You want to watch a 10 nm ferroelectric hafnia film leave its unstable state at polarization $P=0$. The current through a series resistor gives the signal, but the resistor also slows the film. How large may the capacitor be if the growth time may at most double? The curves come from a model with uniform polarization and an assumed film viscosity.

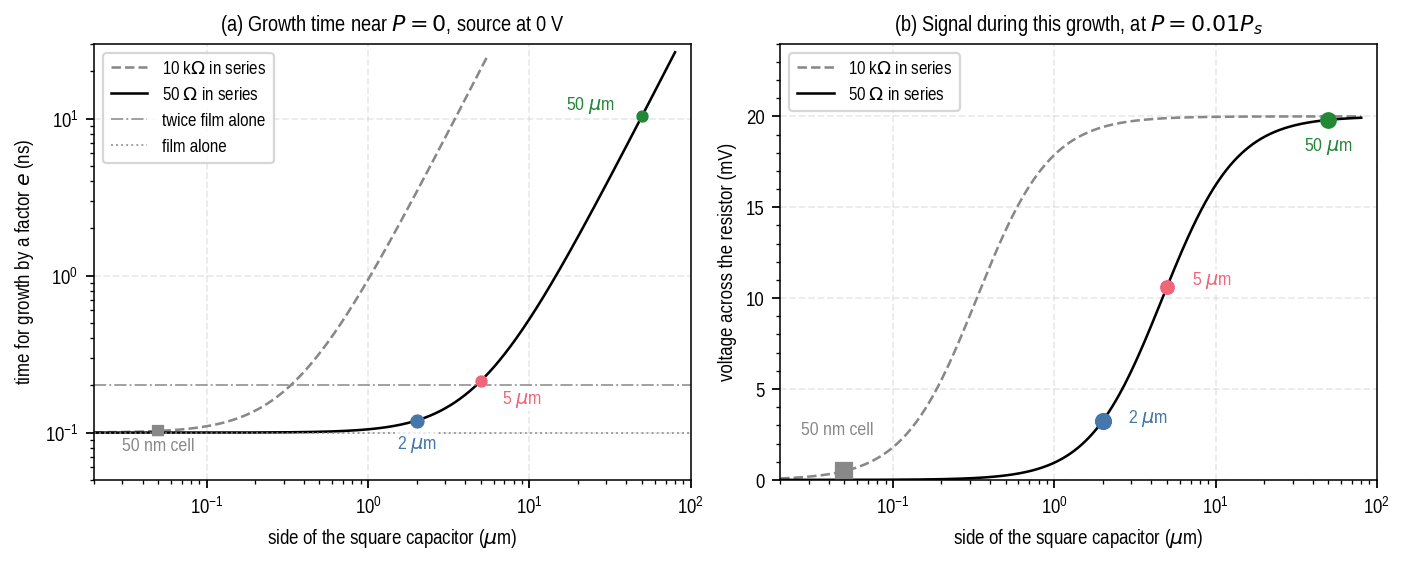

**Start with the limit.** In (a), follow the black 50 Ω curve to the dash-dotted line. The crossing, just left of the salmon point, gives the largest allowed side.

**Carry that side across to (b).** There the black curve has climbed to half its plateau. Doubling the time halves the growth rate, so viscosity uses only half of the film's internal driving voltage. The resistor gets the other half.

**Test another resistor.** Repeat both steps on the dashed 10 kΩ curves. The allowed side shrinks about 14-fold, since resistance × area sets the slowing and $\sqrt{10\,000/50}\approx14$. The curves give the same signal.

**Choose.** The curves omit stray capacitance across the resistor. Just 20 fF there gives $RC=0.2$ ns at 10 kΩ, as long as the growth time, but 0.001 ns at 50 Ω. Start with 50 Ω and just under 5 µm. Real films usually switch through domains, which can change both time and signal.